# Energy scaling of transport cross sections for a power-law repulsion

For the repulsive pair potential $V(r)=C/r^s$, the classical deflection angle depends on the impact parameter $b$ and the collision energy $E$ through the single combination $b(E/C)^{1/s}$. Every transport cross section is therefore a pure number times $(C/E)^{2/s}$. This page derives that law, carries it through to the viscosity, the diffusion coefficient and the collision frequency of a dilute gas, and evaluates the results for a model gas with the mass of CO₂.

## 1. Premises and conventions

The two-body results rest on two premises.

- **P1.** The particles are structureless points obeying classical, nonrelativistic mechanics, and their collisions are elastic.
- **P2.** A pair at separation $r$ has the potential energy $V(r)=C/r^s$ at all $r$, with constants $C>0$ and $s>1$. Here $s$ is the exponent of the potential, so the force falls as $r^{-(s+1)}$.

The results for the gas rest on two more.

- **P3.** The gas is dilute. It obeys the Boltzmann equation, with binary collisions between uncorrelated partners, and the ideal gas law $p=nk_BT$, where $n$ is the total number density. For the gas we take $s>3$, so that the interaction energy of a particle with distant partners, proportional to $\int V r^2\,dr$, converges at large $r$.
- **P4.** The gas is close to local equilibrium. The transport coefficients are those of the first Chapman–Enskog approximation: the distribution function is expanded to first order in the gradients, and the lowest contributing Sonine polynomial is kept.

Two particles with masses $m_1,m_2$ and velocities $\mathbf v_1,\mathbf v_2$ have the reduced mass $\mu=m_1m_2/(m_1+m_2)$ and the relative velocity $\mathbf g=\mathbf v_1-\mathbf v_2$. The symbol $g$ is the relative speed before the collision, and

$$E=\tfrac12\mu g^2$$

is the energy in the centre-of-mass frame. For equal masses $m$ we have $\mu=m/2$. The deflection angle $\chi$ is the angle between the incoming relative velocity $\mathbf g$ and the outgoing one $\mathbf g'$. Because the collision is elastic, $|\mathbf g'|=g$.

## 2. The deflection angle

The relative motion is that of one particle of mass $\mu$ in the central potential $V(r)$. Its angular momentum $\mu g b$ is conserved, so the orbit lies in a plane. With polar coordinates $(r,\psi)$ in that plane, conservation of angular momentum and of energy read

$$\mu r^2\dot\psi=\mu g b,\qquad \tfrac12\mu\dot r^2+\tfrac12\mu r^2\dot\psi^2+V(r)=E .$$

The first equation gives $\dot\psi=gb/r^2$. Inserting this in the second and dividing by $E$ gives

$$\dot r^2=g^2F(r),\qquad F(r)=1-\frac{b^2}{r^2}-\frac{C}{E\,r^s}. \tag{1}$$

Both subtracted terms decrease with $r$, so $F$ rises monotonically from $-\infty$ to $1$. It has one simple zero $r_m$, the distance of closest approach.

On the outgoing branch $d\psi/dr=\dot\psi/\dot r=b/(r^2\sqrt F)$. The incoming branch is its mirror image, so the position vector sweeps twice the angle accumulated between $r_m$ and infinity. An undeflected particle sweeps the angle $\pi$, and the deflection is the shortfall from that value:

$$\chi=\pi-2\int_{r_m}^{\infty}\frac{b\,dr}{r^2\sqrt{F(r)}} . \tag{2}$$

## 3. Reduction to one variable

Define a length and a reduced impact parameter by

$$r_E=\left(\frac CE\right)^{1/s},\qquad \beta=\frac{b}{r_E}=b\left(\frac EC\right)^{1/s}. \tag{3}$$

Since $V(r_E)=E$, the length $r_E$ is the distance of closest approach in a head-on collision.

For $b>0$, substitute $y=b/r$ in (2). Then $b\,dr/r^2=-dy$, and the potential term of (1) becomes

$$\frac{C}{E\,r^s}=\left(\frac{r_E}{r}\right)^s=\left(\frac y\beta\right)^s .$$

The deflection angle is now

$$\chi=\pi-2\int_0^{y_m}\frac{dy}{\sqrt{1-y^2-(y/\beta)^s}}, \tag{4}$$

where $y_m=b/r_m$ is the positive zero of the expression under the root. The integrand contains $\beta$ and $s$ and no other parameter, and the same holds for the equation that fixes $y_m$. Hence

$$\chi=\chi_s(\beta). \tag{5}$$

At a given $s$, two collisions with the same value of $b(E/C)^{1/s}$ have the same deflection. Raising the energy by a factor $\lambda$ shrinks the impact parameter that produces a given angle by the factor $\lambda^{-1/s}$.

### A form with a bounded integrand

The integrand of (4) is singular at its upper limit, and a further substitution removes the singularity. Since $0<y_m<1$, write $y_m=\cos\phi$ with $0<\phi<\pi/2$. The condition $1-y_m^2=(y_m/\beta)^s$ becomes $\sin^2\phi=(\cos\phi/\beta)^s$, or

$$\beta=\cos\phi\,(\sin\phi)^{-2/s}. \tag{6}$$

As $\phi$ rises from $0$ to $\pi/2$, $\beta$ falls monotonically from infinity to zero. Thus $\phi$ labels the collisions one to one, from grazing to head-on.

Now put $y=\cos\phi\,\sin\theta$, with $\theta$ running from $0$ to $\pi/2$. By (6), $(y/\beta)^s=\sin^2\phi\,\sin^s\theta$, and the expression under the root is

$$1-\cos^2\phi\sin^2\theta-\sin^2\phi\sin^s\theta=\cos^2\phi\,\cos^2\theta\,\bigl[1+h(\theta)\tan^2\phi\bigr],$$

$$h(\theta)=\frac{1-\sin^s\theta}{\cos^2\theta}.$$

The factor $\cos\phi\cos\theta$ from the root cancels against $dy=\cos\phi\cos\theta\,d\theta$. Writing $\pi$ as $2\int_0^{\pi/2}d\theta$, we obtain

$$\chi=2\int_0^{\pi/2}\left[1-\frac{1}{\sqrt{1+h(\theta)\tan^2\phi}}\right]d\theta . \tag{7}$$

With $z=\sin^2\theta$, the function $h=(1-z^{s/2})/(1-z)$ is the slope of the chord of the curve $z^{s/2}$ between $z$ and $1$. The curve is convex for $s\ge2$ and concave for $s\le2$, so this slope lies between its end values $1$ and $s/2$. In particular $h$ is positive and bounded.

It follows from (7) that $\chi$ increases monotonically with $\phi$ from $0$ to $\pi$. Therefore $\chi_s(\beta)$ decreases monotonically from $\pi$ at $\beta=0$ to zero as $\beta\to\infty$. For $s=2$, where $h=1$ and $\beta=\cot\phi$, equation (7) gives the closed form $\chi=\pi(1-\cos\phi)=\pi\bigl(1-\beta/\sqrt{1+\beta^2}\bigr)$.

### Grazing collisions

Large $\beta$ corresponds to small $\phi$. Because $h$ is bounded, the bracket in (7) equals $\tfrac12h\tan^2\phi+O(\phi^4)$ uniformly in $\theta$. By (6), $\tan^2\phi=\beta^{-s}(\cos\phi)^{s-2}$, which approaches $\beta^{-s}$. The leading term is therefore

$$\chi\simeq\frac{K_s}{\beta^{s}},\qquad K_s=\int_0^{\pi/2}h(\theta)\,d\theta . \tag{8}$$

To evaluate $K_s$, integrate by parts with $d\theta/\cos^2\theta=d(\tan\theta)$. The boundary term $(1-\sin^s\theta)\tan\theta=h\sin\theta\cos\theta$ vanishes at both ends, and the remaining integral is Euler's beta integral:

$$K_s=s\int_0^{\pi/2}\sin^s\theta\,d\theta=\sqrt\pi\,\frac{\Gamma\bigl(\tfrac{s+1}{2}\bigr)}{\Gamma\bigl(\tfrac s2\bigr)} .$$

The deflection angle bends over near $\beta=1$, where $b=r_E$, from values close to $\pi$ into the power law (8), a straight line of slope $-s$ on logarithmic axes. The plot shows $\chi_s(\beta)$ from (6) and (7) for $s=2$ and for the exponent $s=$ 4.65 of the model gas in Section 7, each with its grazing form $K_s/\beta^s$ cut off at $\pi$. By (5), each curve holds for every $E$ and $C$.

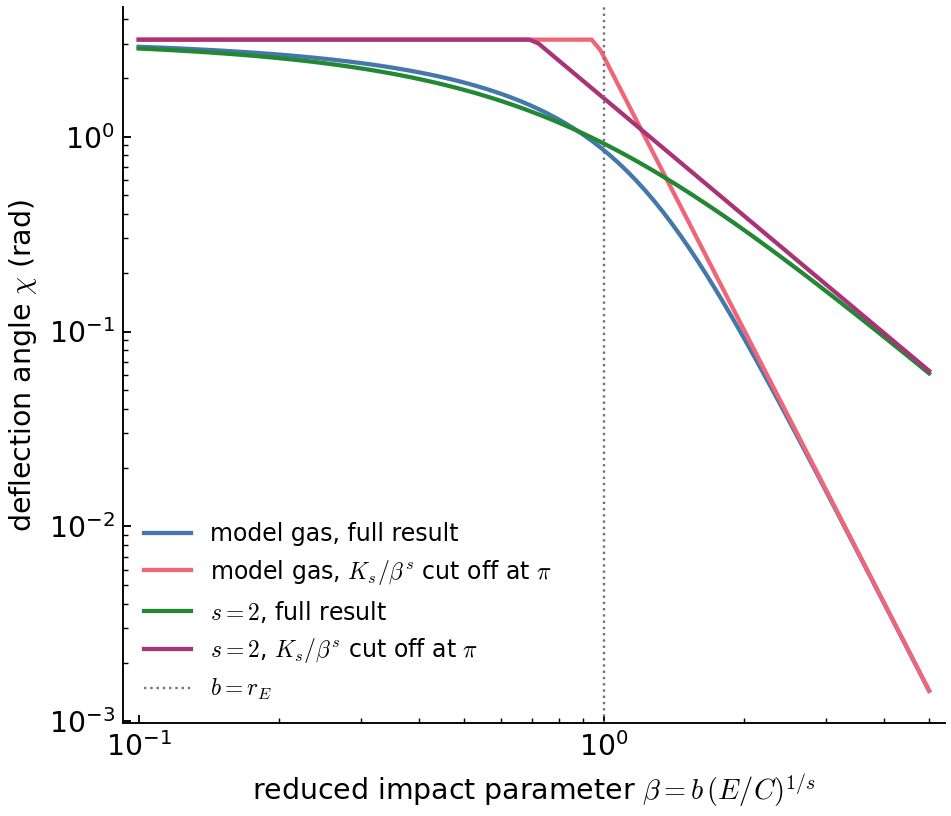

## 4. Transport cross sections

### Definition

The deflection is nonzero at every finite $b$, so the total cross section $2\pi\int_0^\infty b\,db$ diverges. The transport cross sections weight each collision by the change it makes in a transported quantity.

Let $\mathbf e=\mathbf g/g$, let $\mathsf I$ be the unit tensor, and let angle brackets denote the average over the azimuth of the collision plane about $\mathbf e$. The outgoing velocity has the component $g\cos\chi$ along $\mathbf e$ and a transverse component of length $g\sin\chi$ with uniformly distributed direction. The transverse part averages to zero, so

$$\langle\mathbf g'\rangle-\mathbf g=-(1-\cos\chi)\,\mathbf g . \tag{9}$$

The centre-of-mass velocity is unchanged, so particle 1 gains the momentum $\mu(\mathbf g'-\mathbf g)$. Momentum transfer between the partners thus carries the weight $1-\cos\chi$.

The momentum flux of the pair involves $m_1\mathbf v_1\mathbf v_1+m_2\mathbf v_2\mathbf v_2$, which is a conserved centre-of-mass term plus $\mu\,\mathbf g\mathbf g$. The same average gives $\langle\mathbf g'\mathbf g'\rangle=g^2\bigl[\cos^2\chi\,\mathbf e\mathbf e+\tfrac12\sin^2\chi\,(\mathsf I-\mathbf e\mathbf e)\bigr]$, and hence

$$\langle\mathbf g'\mathbf g'\rangle-\mathbf g\mathbf g=-\tfrac32(1-\cos^2\chi)\left(\mathbf g\mathbf g-\tfrac13g^2\,\mathsf I\right).$$

The change of the traceless momentum flux, which is the shear stress, thus carries the weight $1-\cos^2\chi$. Both weights are covered by the definition

$$Q_l(E)=2\pi\int_0^\infty\bigl(1-\cos^l\chi\bigr)\,b\,db,\qquad l=1,2,\dots \tag{10}$$

We call $Q_1$ the momentum-transfer cross section and $Q_2$ the viscosity cross section. No further normalising factor is included in $Q_l$.

### The scaling law

At fixed $E$, equation (3) gives $b\,db=r_E^2\,\beta\,d\beta$, and the limits remain $0$ and $\infty$. By (5), the weight depends on $\beta$ and $s$ alone. The factor $r_E^2$ therefore comes out of the integral:

$$\boxed{\,Q_l(E)=a_l(s)\left(\frac CE\right)^{2/s}},\qquad a_l(s)=2\pi\int_0^\infty\bigl[1-\cos^l\chi_s(\beta)\bigr]\beta\,d\beta . \tag{11}$$

It remains to show that $a_l$ is finite. The integrand is bounded on every finite interval. At large $\beta$, equation (8) gives

$$1-\cos^l\chi\simeq\tfrac12\,l\chi^2\simeq\tfrac12\,lK_s^2\,\beta^{-2s},$$

so the integrand falls as $\beta^{1-2s}$. The integral converges if and only if $s>1$, which is the condition in P2.

Equation (11) has two immediate consequences. All the $Q_l$ have the same logarithmic slope, $d\ln Q_l/d\ln E=-2/s$. Their ratios, such as $Q_2/Q_1=a_2/a_1$, are independent of $E$ and $C$.

### A formula for the coefficients

To compute $a_l$ without solving for a turning point, use $\phi$ as the integration variable. Differentiating the square of (6) gives

$$\beta\,\frac{d\beta}{d\phi}=-\frac{\cos\phi}{(\sin\phi)^{1+4/s}}\left(\sin^2\phi+\frac2s\cos^2\phi\right).$$

The minus sign is absorbed by reversing the limits, so

$$a_l(s)=2\pi\int_0^{\pi/2}\bigl(1-\cos^l\chi\bigr)\,\frac{\cos\phi}{(\sin\phi)^{1+4/s}}\left(\sin^2\phi+\frac2s\cos^2\phi\right)d\phi , \tag{12}$$

with $\chi$ given by (7).

## 5. Viscosity and diffusion

The shear viscosity $\eta$ is defined by writing the viscous stress in a flow field $\mathbf u$ as $\eta\bigl[\nabla\mathbf u+(\nabla\mathbf u)^{\mathsf T}-\tfrac23(\nabla\cdot\mathbf u)\mathsf I\bigr]$. The binary diffusion coefficient $D_{12}$ is defined, at uniform $p$ and $T$ and without external forces, by

$$\mathbf u_1-\mathbf u_2=-\frac{n^2}{n_1n_2}\,D_{12}\,\nabla\frac{n_1}{n}, \tag{13}$$

where $n_i$ and $\mathbf u_i$ are the density and mean velocity of species $i$, and $n=n_1+n_2$.

Under P3 and P4, the Chapman–Enskog solution of the Boltzmann equation for elastic collisions in a central potential gives

$$\eta=\frac{5k_BT}{8\,\Omega^{(2,2)}},\qquad D_{12}=\frac{3k_BT}{16\,n\mu\,\Omega^{(1,1)}}, \tag{14}$$

with the collision integrals

$$\Omega^{(l,j)}(T)=\frac12\sqrt{\frac{k_BT}{2\pi\mu}}\int_0^\infty e^{-x}x^{j+1}\,Q_l(xk_BT)\,dx . \tag{15}$$

The integration variable is $x=E/k_BT$. The viscosity in (14) is that of a pure gas, with $\mu=m/2$. In $D_{12}$, the quantities $\mu$, $C$ and $s$ are those of the unlike pair.

Introduce the thermal length

$$r_T=\left(\frac{C}{k_BT}\right)^{1/s},$$

which is $r_E$ at $E=k_BT$. The scaling law (11) then reads $Q_l(xk_BT)=a_l\,r_T^2\,x^{-2/s}$. What remains of the integral in (15) is Euler's integral for the gamma function:

$$\Omega^{(l,j)}=\frac12\sqrt{\frac{k_BT}{2\pi\mu}}\;a_l\,r_T^2\;\Gamma\!\left(j+2-\frac2s\right). \tag{16}$$

It converges at $x=0$ when $j+2>2/s$, which holds for $j\ge1$ and $s>1$.

Setting $l=j=2$ and $\mu=m/2$ in (16) and inserting the result in (14) gives

$$\boxed{\,\eta=\frac{5\sqrt{\pi mk_BT}}{4\,a_2\,\Gamma(4-2/s)}\left(\frac{k_BT}{C}\right)^{2/s}\propto T^{1/2+2/s}} \tag{17}$$

The density does not appear, so at fixed temperature the viscosity is independent of pressure.

Setting $l=j=1$ and using $n=p/k_BT$ gives

$$\boxed{\,D_{12}=\frac{3\sqrt{2\pi/\mu}\;(k_BT)^{3/2}}{8\,p\,a_1\,\Gamma(3-2/s)}\left(\frac{k_BT}{C}\right)^{2/s}\propto\frac{T^{3/2+2/s}}{p}} \tag{18}$$

In both results a factor $T^{1/2}$ comes from the thermal speed and a factor $T^{2/s}$ from the inverse of the area $r_T^2$. The additional factor $T/p$ in $D_{12}$ comes from $1/n$.

The self-diffusion coefficient $D$ is $D_{12}$ for labelled particles that are mechanically identical to the rest, so that $\mu=m/2$. Dividing (17) by $nmD$ and using $\Gamma(4-2/s)=(3-2/s)\,\Gamma(3-2/s)$ gives the Schmidt number

$$\mathrm{Sc}=\frac{\eta}{nmD}=\frac{5\,a_1}{3\,(3-2/s)\,a_2}. \tag{19}$$

It is fixed by $s$ and is independent of $T$, $p$, $m$ and $C$.

The viscosity exponent $\omega=d\ln\eta/d\ln T$ determines the exponent of the potential. From (17),

$$\omega=\frac12+\frac2s,\qquad s=\frac{4}{2\omega-1}. \tag{20}$$

The range $s>3$ of P3 corresponds to $1/2<\omega<7/6$. In terms of $\omega$, the scaling laws are $Q_l\propto E^{1/2-\omega}$ and $D\propto T^{1+\omega}/p$.

## 6. Collision frequency and Maxwell molecules

A particle moving at relative speed $g$ through partners of density $n_2$ meets $n_2g\,2\pi b\,db$ of them per unit time with impact parameters between $b$ and $b+db$. Weighting these encounters as in (10) defines the transport collision frequency $\nu_l=n_2\kappa_l$, with the rate coefficient $\kappa_l=gQ_l$. Inserting $E=\mu g^2/2$ in (11) gives

$$\nu_l=n_2\,a_l(s)\left(\frac{2C}{\mu}\right)^{2/s}g^{\,1-4/s}. \tag{21}$$

The frequency rises with speed for $s>4$ and falls with speed for $s<4$. At $s=4$, the case called Maxwell molecules, the cross section is proportional to $1/g$ and cancels the factor $g$ in the flux of partners:

$$\boxed{\,\nu_l=n_2\,a_l(4)\sqrt{\frac{2C}{\mu}}\qquad(s=4)} \tag{22}$$

This frequency is independent of speed, so its average over the partners is the same for any velocity distribution. Equations (17) and (18) reduce to $\eta\propto T$ and $D_{12}\propto T^2/p$.

For $s=4$ the diffusion coefficient also follows directly from a momentum balance. Let $f_1$ and $f_2$ be the velocity distributions, normalised to $n_1$ and $n_2$. By (9) and (10), the force per unit volume that species 2 exerts on species 1 is

$$\mathbf R=-\mu\iint f_1f_2\;gQ_1\;\mathbf g\;d^3v_1\,d^3v_2=-\mu\,\kappa_1\,n_1n_2\,(\mathbf u_1-\mathbf u_2).$$

The second equality holds because $gQ_1=\kappa_1$ is a constant and comes out of the integral.

In steady diffusion at uniform $p$ and $T$, and to first order in the gradients, this force balances the gradient of the partial pressure: $\mathbf R=k_BT\,\nabla n_1$. Since $n$ is uniform, comparison with (13) gives

$$D_{12}=\frac{k_BT}{n\mu\kappa_1}=\frac{(k_BT)^2}{p\,a_1(4)\sqrt{2\mu C}} . \tag{23}$$

Equation (18) at $s=4$, with $\Gamma(5/2)=3\sqrt\pi/4$, gives the same expression.

## 7. Numerical illustration: a model of CO₂

Take a gas obeying P1–P4 whose particles have the mass of CO₂, $m=$ 44 amu. The model has two assumed parameters: a viscosity exponent $\omega=$ 0.93, and a viscosity $\eta_0=$ 1.5 × 10⁻⁵ Pa s at the reference temperature $T_0=$ 300 K. The pressure is $p=$ 100 Pa. All the numbers below are properties of this model.

**Exponents.** Equation (20) gives $s=$ 4.65, which satisfies the condition $s>3$. The cross sections fall with energy with the exponent $2/s=$ 0.43. At fixed pressure, $D$ rises with temperature with the exponent $3/2+2/s=$ 1.93. By (21), the collision frequency rises with relative speed, with the exponent 0.14.

**Coefficients.** Numerical integration of (7) and (12) at this $s$ gives $a_1=$ 3.63 and $a_2=$ 3.60. By (19), the Schmidt number is 0.655.

**Strength of the potential.** Let $r_0$ be the thermal length at $T_0$, so that $C=k_BT_0\,r_0^{\,s}$. Solving (17) for $r_0^2$ gives

$$r_0^2=\frac{5\sqrt{\pi mk_BT_0}}{4\,a_2\,\Gamma(4-2/s)\,\eta_0}.$$

With $\Gamma(4-2/s)=$ 3.59, the result is $r_0=$ 0.446 nm. The model potential is $V(r)=k_BT_0\,(r_0/r)^s$, with $k_BT_0=$ 25.9 meV.

**Temperature dependence.** At any other temperature, $r_T=r_0(T_0/T)^{1/s}$. In the table, $Q_1$, $Q_2$ and $\kappa_1$ are evaluated at $E=k_BT$, where $Q_l=a_lr_T^2$ and $g=\sqrt{2k_BT/\mu}$. The coefficients $\eta$ and $D$ come from (17) and (18) with $\mu=m/2$.

| Quantity | 300 K | 600 K | 1200 K |
|---|---|---|---|
| $r_T$ (nm) | 0.446 | 0.384 | 0.331 |
| $Q_1$ (nm²) | 0.723 | 0.537 | 0.398 |
| $Q_2$ (nm²) | 0.715 | 0.531 | 0.394 |
| $\kappa_1$ (cm³/s) | 3.44 × 10⁻¹⁰ | 3.61 × 10⁻¹⁰ | 3.79 × 10⁻¹⁰ |
| $\eta$ (Pa s) | 1.50 × 10⁻⁵ | 2.86 × 10⁻⁵ | 5.45 × 10⁻⁵ |
| $D$ (m²/s) | 0.0130 | 0.0494 | 0.188 |

From the first temperature to the last, the energy $k_BT$ rises by the factor $\lambda=$ 4 and the corresponding relative speed by the factor $\lambda^{1/2}$. The cross sections are multiplied by $\lambda^{-2/s}=$ 0.551, so the rate coefficient $\kappa_1$ is multiplied by $\lambda^{1/2-2/s}=$ 1.10. The viscosity grows by the factor $\lambda^{\omega}=$ 3.63, and the self-diffusion coefficient at fixed pressure by the factor $\lambda^{1+\omega}=$ 14.5.